The attempt in comment 4 is wrong. It leaves out the oblique exit path and arrives at the false backscatter yield 1 − 2^(−a). Comments 1 to 3 are sound and serve both the attempt and its repair.

1. Beside "E² falls linearly to zero"

Electrons of energy E₀ enter a uniform half-space at normal incidence. The target holds N nuclei per unit volume, each of charge Ze. The backscatter yield η is the fraction of incident electrons that leave through the entrance surface. Everhart's model has four premises.

(i) Energy is lost continuously according to the Thomson–Whiddington law E² = E₀²(1 − s/R), where s is the path length travelled. The electron stops at s = R.

(ii) Deflections are elastic and follow the nonrelativistic, unscreened Rutherford cross section of a fixed nucleus. The angle θ is measured from the incident direction.

(iii) A deflection with θ < π/2 is treated as no deflection.

(iv) After its first deflection with θ > π/2 the electron moves in a straight line. It is counted if it reaches the surface with energy left.

By (iii), the path s equals the depth x on the way in. Write y = x/R for the reduced depth.

2. Beside "one Rutherford deflection"

In SI units the cross section is

dσ/dΩ = b²/sin⁴(θ/2), with b = Ze²/(16πε₀E).

For a backward deflection put μ = −cos θ = |cos θ|. This is the cosine of the angle between the new direction and the outward normal: μ = 1 points straight out and μ = 0 runs parallel to the surface. Since sin²(θ/2) = (1 + μ)/2 and a ring of directions has solid angle 2π dμ,

dσ = 8πb² dμ/(1 + μ)².

Integration from 0 to 1 gives the backward cross section σ = 4πb². Dividing by it gives the probability density of μ,

p(μ) = 2/(1 + μ)². (1)

The energy has cancelled, so this density is the same at every depth. The fraction of backward deflections with μ above a chosen value m is

∫ from m to 1 of p(μ) dμ = (1 − m)/(1 + m). (2)

3. Beside "the scattering strength a"

Because σ is proportional to 1/E², premise (i) gives σ = σ₀/(1 − y), where σ₀ is its value at E₀. The probability of a backward deflection in a layer dx is therefore

Nσ dx = a dy/(1 − y), with a = Nσ₀R.

The fraction n(y) still moving inward obeys dn/dy = −an/(1 − y) with n(0) = 1, so n = (1 − y)^a. The fraction of the incident beam turned back per unit y is

w(y) = −dn/dy = a(1 − y)^(a − 1). (3)

Take the loss rate to be proportional to the electron density, −d(E²)/ds = KNZ, with K a constant. Then R = E₀²/(KNZ) and

a = Ze⁴/(64πε₀²K) = κZ.

The coefficient κ defined here contains neither the beam energy nor the density.

4. Beside "it comes back out": the wrong attempt

(W1, wrong) An electron turned back at depth x has travelled x and lies x below the surface. It escapes if x + x < R.

(W2, wrong) Hence every electron turned back at y < 1/2 escapes, whatever its direction, and none from a greater depth does.

(W3, wrong) By (3), the yield is

η_w = ∫ from 0 to 1/2 of w(y) dy = 1 − 2^(−a).

This expression vanishes at a = 0, rises with a and tends to 1 for large a. Those three checks do not expose it.

5. Beside the wrong answer: the symptom

Ask in which directions the counted electrons leave. Since (W2) accepts all backward directions alike, (1) gives

dη_w/dμ = 2[1 − 2^(−a)]/(1 + μ)².

This is largest at μ = 0. The attempt sends the most electrons per unit solid angle along the surface, the direction in which a buried electron gets no closer to it.

An energy audit turns this into a contradiction. A straight line from depth x to the surface has length x/μ. Take y = 1/4 and μ = 1/5, a case that (W2) counts. The total path is R/4 + 5R/4 = 3R/2, and premise (i) would give E² = −E₀²/2 at the exit.

The average path shows the same defect. At a fixed depth, the directions with μ > m contribute to the mean exit path the amount

x ∫ from m to 1 of p(μ) dμ/μ = x[2 ln((1 + m)/(2m)) − (1 − m)/(1 + m)],

which grows without bound as m → 0. The counted electrons thus have an infinite mean path, although none can travel farther than R.

6. Beside (W1): the faulty line

Premise (i) charges energy for path length. Path and depth coincide on the way in, and (W1) carries that equality over to the way out, where it holds for μ = 1 alone. The exit path is x/|cos θ|, so the line must read

x + x/μ < R, that is, y(1 + 1/μ) < 1. (4)

Dropping the exit path altogether is a stronger form of the same slip. The condition becomes y < 1, and the integral of (3) gives a yield of 1 for every a > 0. An arbitrarily weak scatterer would then return the whole beam.

7. Beside "integrating over the escape cone": the mended derivation

Solved for the direction, (4) reads μ > y/(1 − y). The allowed directions form a cone about the outward normal, which fills the hemisphere at y = 0 and closes at y = 1/2. Putting m = y/(1 − y) in (2) gives the escape probability

P(y) = [(1 − y) − y]/[(1 − y) + y] = 1 − 2y, for y ≤ 1/2.

The attempt had the right greatest depth, R/2, but it replaced this linear fall by a step. The yield is

η = ∫ from 0 to 1/2 of w(y)(1 − 2y) dy.

Integrate by parts with w = −dn/dy. The boundary term −n(1 − 2y) contributes 1, and so

η = 1 − 2 ∫ from 0 to 1/2 of (1 − y)^a dy = 1 − [2 − 2^(−a)]/(a + 1).

Over a common denominator,

η = (a − 1 + 2^(−a))/(a + 1). (5)

This holds for a > 0, normal incidence and premises (i) to (iv).

8. Beside (5): the symptom is gone

Solved for the depth instead, (4) reads y < μ/(1 + μ). The fraction of the beam turned back above that depth is 1 − (1 + μ)^(−a), so

dη/dμ = 2[1 − (1 + μ)^(−a)]/(1 + μ)². (6)

Its integral from 0 to 1 returns (5). At small μ it behaves as 2aμ, so the emission now vanishes along the surface. At μ = 1 it equals the wrong distribution, as comment 6 requires.

9. Beside "germanium": the size of the error

The attempt counts the fraction 2y of electrons that stop on the way out, in addition to those that escape. Its excess is

η_w − η = ∫ from 0 to 1/2 of 2y w(y) dy = [2 − (a + 2)2^(−a)]/(a + 1),

and the positive integrand makes it an overestimate for every a > 0. For small a the two yields behave as η_w ≈ a ln 2 and η ≈ a(1 − ln 2). Their ratio tends to 2.26, so weak scattering does not remove the relative error.

For bulk germanium take Z = 32 and the assumed coefficient κ = 0.045, which give a = 1.44. The following values belong to the model with this coefficient.

Mended yield η: 0.331
Wrong yield η_w: 0.631
Excess η_w − η: 0.300
Ratio η_w/η: 1.91

Of the electrons that the attempt counts, 47.5 % stop inside the solid. The excess per unit μ is the wrong distribution minus (6), namely 2[(1 + μ)^(−a) − 2^(−a)]/(1 + μ)². Integrating it from 0 to 1/2 shows that 89.7 % of the excess comes from directions more than π/3 from the outward normal.

The slip also distorts a value of a inferred from a yield. To reproduce the mended yield, (W3) would need a = −ln(1 − η)/ln 2 = 0.581. This corresponds to κ = 0.0181, which is 40.3 % of the coefficient that produced that yield.

The scattering strength a runs from 0 to 4 in the plot of the mended yield (5) and the wrong yield (W3) at normal incidence, and the wrong curve lies above the mended one for every a > 0. At the germanium value a = 1.44, which rests on the assumed κ = 0.045, the vertical gap between the curves is the excess 0.300. The horizontal line at η = 0.331 meets the wrong curve already at a = 0.581, which shows why the attempt infers too weak a scatterer from a given yield.

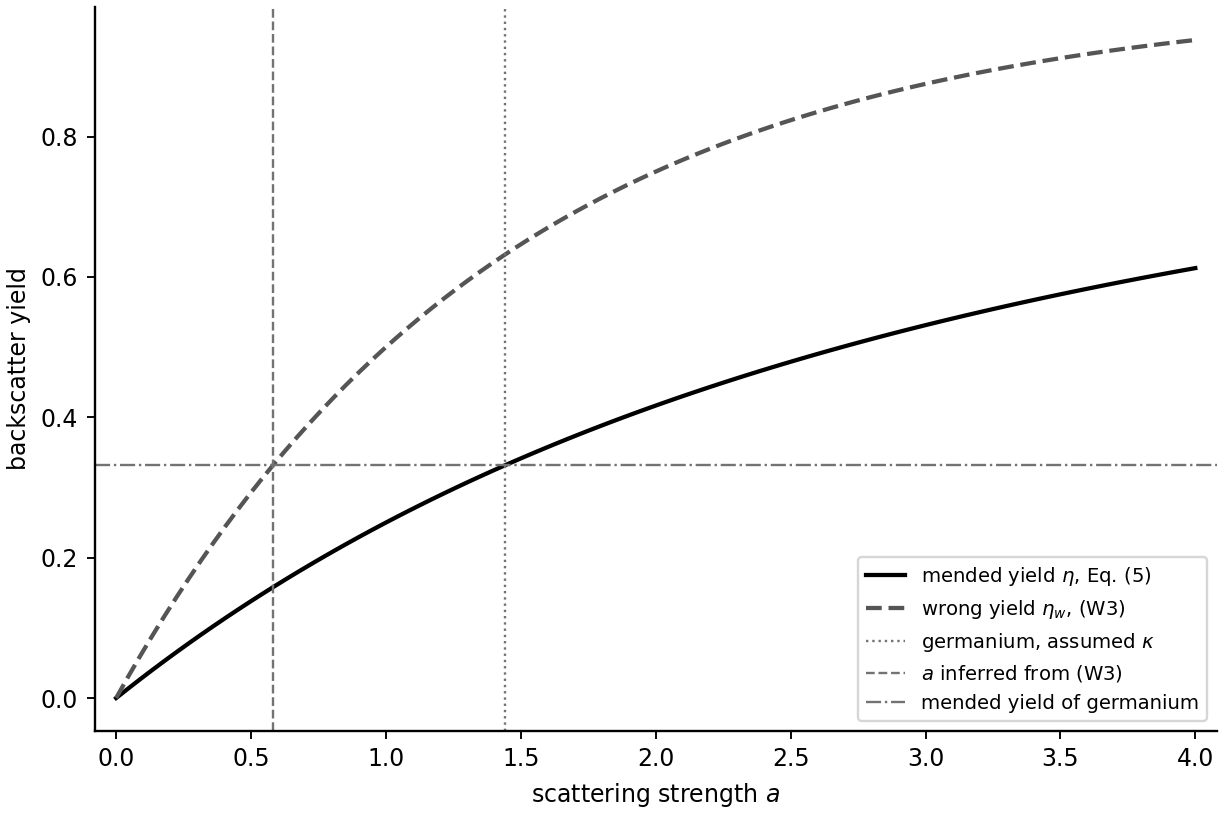

